# Three axes for a hydrogen atom passing O₂

To separate a molecule's rotation from its change of shape, you fix axes to it, and you may choose which. Here are three choices for a hydrogen atom passing O₂. The motion is computed as free flight in a plane, with a rigid O₂ and no force between the partners. The total angular momentum is zero, so O₂ spins against the passing atom.

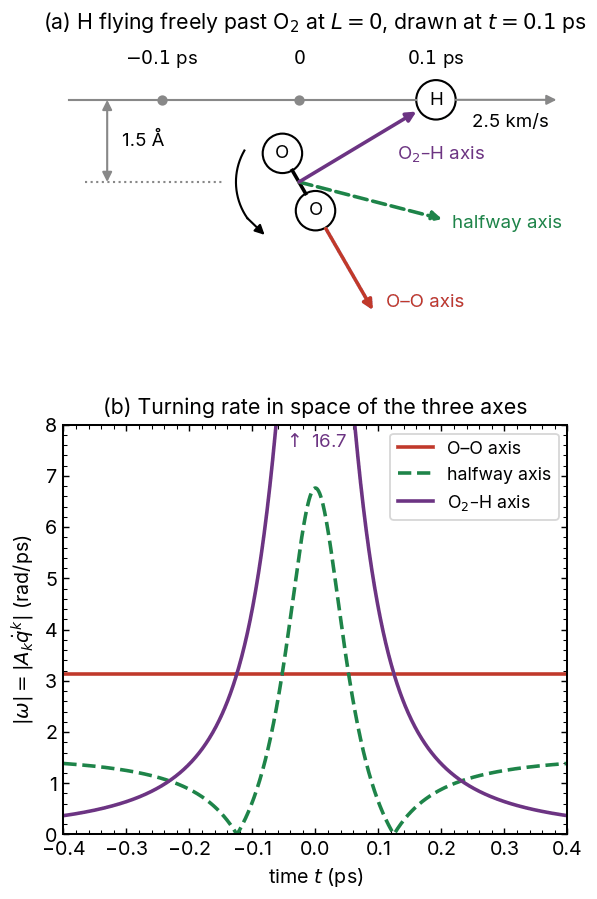

In the lower panel, low is good. The height is the factor that multiplies the angular momentum in the Coriolis coupling, once the system has some.

Start with red, the axis along the O–O bond. It is flat, because nothing disturbs the spin of O₂. Purple points at the hydrogen, so it must swing round fast during the flyby, but it hardly turns when the atom is far away.

Now find where red and purple cross, and look straight down. Green is at zero there. The upper panel shows why: the bond turns counterclockwise, while the line to hydrogen turns clockwise. The halfway axis turns at the average of the two, and at equal speeds they cancel.

So follow the lowest curve from the centre outwards. It changes colour twice on each side, and each colour gets its turn. The averaging fixes where. Green meets red when purple is at three times the red rate, and green meets purple when purple is down to a third of it.

We can turn those times into distances. Read the time of the outer crossing, where green meets purple, and multiply by 25 Å/ps, which is our 2.5 km/s. Combine that with the 1.5 Å offset by Pythagoras, and the hydrogen is about 6 Å from the centre of O₂. The inner crossing, treated the same way, gives about 2 Å.

So pick one axis and keep it. If your hydrogen stays within 2 Å, take the bond axis; between 2 and 6 Å, the halfway axis; farther out, the line to hydrogen. For the whole flyby, the bond axis has the lowest peak.